Appendix: Output power of a resonant-tunnelling oscillator, its limits and scaling

1. Premises and dimensionless groups

The diode current is modelled as a cubic in the voltage. Let v and i be the departures of voltage and current from the centre of the falling branch, with i positive into the diode. The peak lies at v = −ΔV/2, the valley at v = +ΔV/2, and the current drops by ΔI between them. These conditions fix

i = −G₀v + bv³, G₀ = 3ΔI/(2ΔV), b = 2ΔI/ΔV³.

G₀ is the peak magnitude of the negative differential conductance. The junction voltage is taken as sinusoidal with amplitude V, and powers are averages over one cycle.

The quantities in play are the output power P, ΔI, ΔV, the load conductance G, the bias offset v₀ from the centre, a series resistance Rs, the junction capacitance C and the angular frequency ω. Current, voltage and time are three independent dimensions, so eight quantities leave five groups:

P/(ΔIΔV), g = G/G₀, β = 2v₀/ΔV, r = G₀Rs, ωC/G₀.

With Rs = 0 and a load reactance that tunes out C, frequency drops out. Then P = ΔIΔV Φ(g, β), and the dynamics must supply Φ.

2. The load

Take β = 0 and Rs = 0. Since the mean of cos⁴ is 3/8, the power delivered by the diode is

P = ½G₀V² − (3/8)bV⁴ = (3/4)ΔIΔV x(1 − x), x = V²/ΔV².

The parabola peaks at x = 1/2, which gives

Pmax = (3/16)ΔIΔV, V = ΔV/√2.

A load absorbs ½GV². Equating this to the delivered power gives x = 1 − g, so the optimum load is G = G₀/2 and

P = (3/4)ΔIΔV g(1 − g).

Light load, g → 0: P/(ΔIΔV) = (3/4)(g − g²). The amplitude tends to ΔV, and the power is limited by the small conductance.

Heavy load, ε = 1 − g → 0: P/(ΔIΔV) = (3/4)(ε − ε²). The amplitude vanishes as ΔV√ε, and for g ≥ 1 there is no oscillation of finite amplitude.

The two leading terms cross at g = 1/2, the optimum. Half of Pmax remains at g = ½(1 ± 1/√2), that is, at 0.146 and 0.854.

When G is fixed instead, the diode parameters scale differently:

P = ½GΔV²[1 − 2GΔV/(3ΔI)].

Oscillation requires ΔI > 2GΔV/3. For large ΔI the power saturates at ½GΔV², with leading correction −G²ΔV³/(3ΔI). At fixed ΔI, the power grows as ΔV² for small ΔV, peaks at ΔV = ΔI/G with P = ΔI²/(6G), and vanishes at ΔV = 3ΔI/(2G). That peak has g = 2/3, because varying the diode at fixed load is a different optimisation from varying the load at fixed diode.

3. The bias

Let the mean voltage be held at v₀, with Rs = 0. Expanding the cubic about v₀ changes the linear coefficient to −G₀(1 − β²). The new quadratic term produces direct current and a second harmonic, neither of which exchanges average power with the sinusoidal voltage. Hence

P = (3/4)ΔIΔV x(1 − β² − x),

and the best load, G = ½G₀(1 − β²), gives

P = (3/16)ΔIΔV(1 − β²)² for |β| < 1.

Near the centre the factor is 1 − 2β² + β⁴. Near either edge, with η = 1 − |β|, it is 4η² − 4η³ to third order. For |β| ≥ 1 no power is delivered. The half-power crossover is |β| = √(1 − 1/√2) = 0.541.

4. Series resistance and frequency

Return to β = 0 and place Rs in series with the parallel combination of junction and C. The model keeps the fundamental and leaves out harmonic voltages and their dissipation. At amplitude V the junction presents the conductance −Gd, where Gd = G₀(1 − x). The current amplitude squared is V²(Gd² + ω²C²), and subtracting the loss in Rs gives

P = ½V²[Gd − Rs(Gd² + ω²C²)].

Define q = (ω/ω₀)², with ω₀ = √(G₀/Rs)/C. Then

P/(ΔIΔV) = (3/4)x[1 − x − r(1 − x)² − q].

Take r < 1/2 and set δ = 1 − r − q and s = 1 − 2r. The bracket becomes δ − sx − rx², so positive power requires δ > 0. This sets the cutoff ωc = ω₀√(1 − r). Setting the derivative to zero gives

x = δ/[s + √(s² + 3rδ)], P/(ΔIΔV) = x(2δ − sx)/4.

The load that realises this optimum has series resistance Gd/(Gd² + ω²C²) − Rs and inductive reactance ωC/(Gd² + ω²C²).

Small r at fixed q < 1: the leading-order power is stationary with respect to the amplitude at x = (1 − q)/2, so the first correction follows by inserting this x into the term proportional to r:

P/(ΔIΔV) = (3/16)(1 − q)² − (3/32)r(1 − q)(1 + q)² + O(r²).

At low frequency the resistance therefore multiplies Pmax by 1 − r/2. In the limit r → 0, the frequency factor begins as 1 − 2(ω/ω₀)² and ends as 4(1 − ω/ω₀)². Its half-power crossover is ω = 0.541 ω₀.

Near cutoff, δ → 0 at fixed r:

P/(ΔIΔV) = 3δ²/(16s) − 3rδ³/(32s³) + O(δ⁴).

The power thus vanishes quadratically in the distance from cutoff.

5. Diode area

Keep the layers and ΔV fixed and vary the area A, so that ΔI = jA and C = cA. If Rs scales as 1/A, then r and q do not change and P is proportional to A.

If Rs is independent of A, q is proportional to A. For r → 0 the power then varies as q(1 − q)², which peaks at q = 1/3. The corresponding area and power are

A = j/(2ΔV Rs ω²c²), P = j²/(24Rs ω²c²).

Both fall as 1/ω², and ΔV cancels from the power. At this area the power is 4/9 of (3/16)ΔIΔV.

6. Numbers for a GaN/AlN double-barrier diode

For ΔI = 20 mA and ΔV = 1 V, the cubic model without series resistance gives:

Peak negative conductance G₀: 30 mS
Optimum load conductance: 15 mS, or 66.7 Ω
Voltage amplitude: 0.707 V
Maximum output power: 3.75 mW

A fixed load of 50 Ω has g = 0.667 and receives 3.33 mW. For this load ΔV equals ΔI/G, so the diode sits at the voltage optimum of section 2.

The frequency limit needs a model stack. Assume an area of 20 µm², two AlN barriers of 2 nm each, a total of 20 nm of GaN in the well and depleted spacer, and Rs = 2 Ω. The compiled static dielectric constants along c are 10.4 for GaN (Ioffe Institute) and 9.21 for AlN (Feneberg 2013). Treating the layers as capacitors in series gives C = 75.1 fF. Then r = 0.0600, ω₀/(2π) = 259 GHz and ωc/(2π) = 252 GHz.

At 100 GHz, q = 0.149 and the closed form gives 2.59 mW; the first-order expansion in r gives 2.59 mW. The load is 4.78 Ω in series with 29.8 pH.

At 200 GHz, q = 0.594 and the output is 0.503 mW. With Rs held fixed, the area rule of section 5 calls for 11.2 µm². The closed form at that area gives 0.893 mW, so the smaller diode delivers more power at this frequency. These frequency-dependent values belong to the assumed stack and resistance.

The output power passes through a maximum as the diode area grows, and at the higher frequency this maximum is lower and lies at a smaller area. The curves show the closed form of section 4 at 100 and 200 GHz, with the layers, ΔV = 1 V, Rs = 2 Ω and the current density ΔI/A = 1 mA/µm² held fixed. At 200 GHz the area rule falls close to the maximum, while the assumed area of 20 µm² lies beyond it.

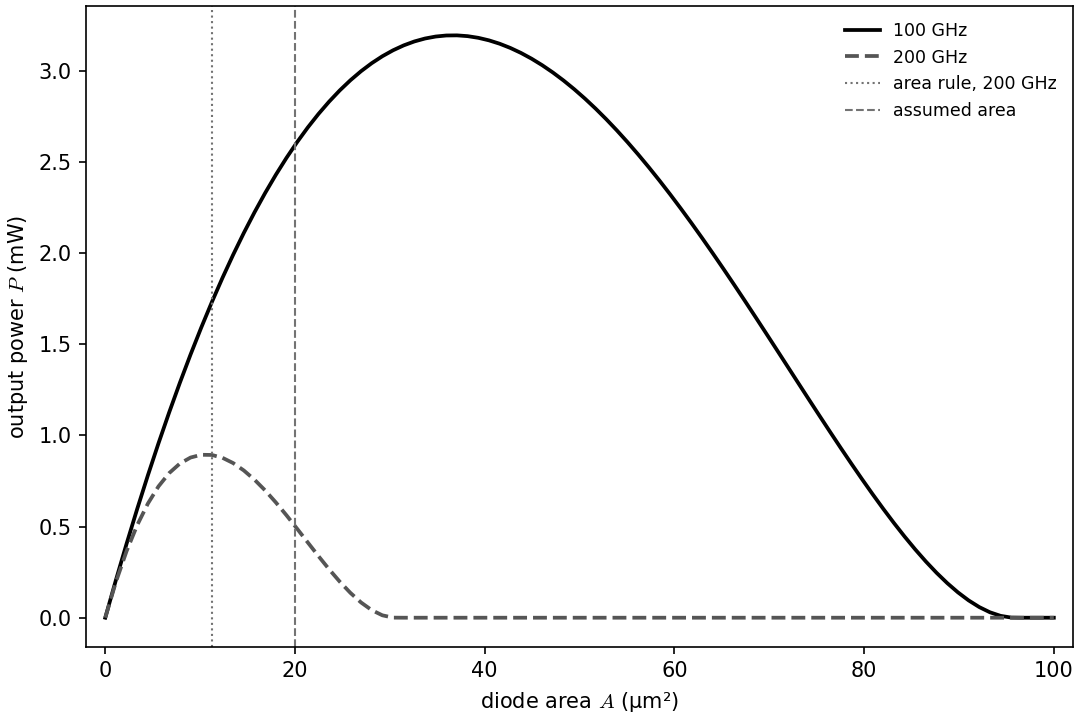

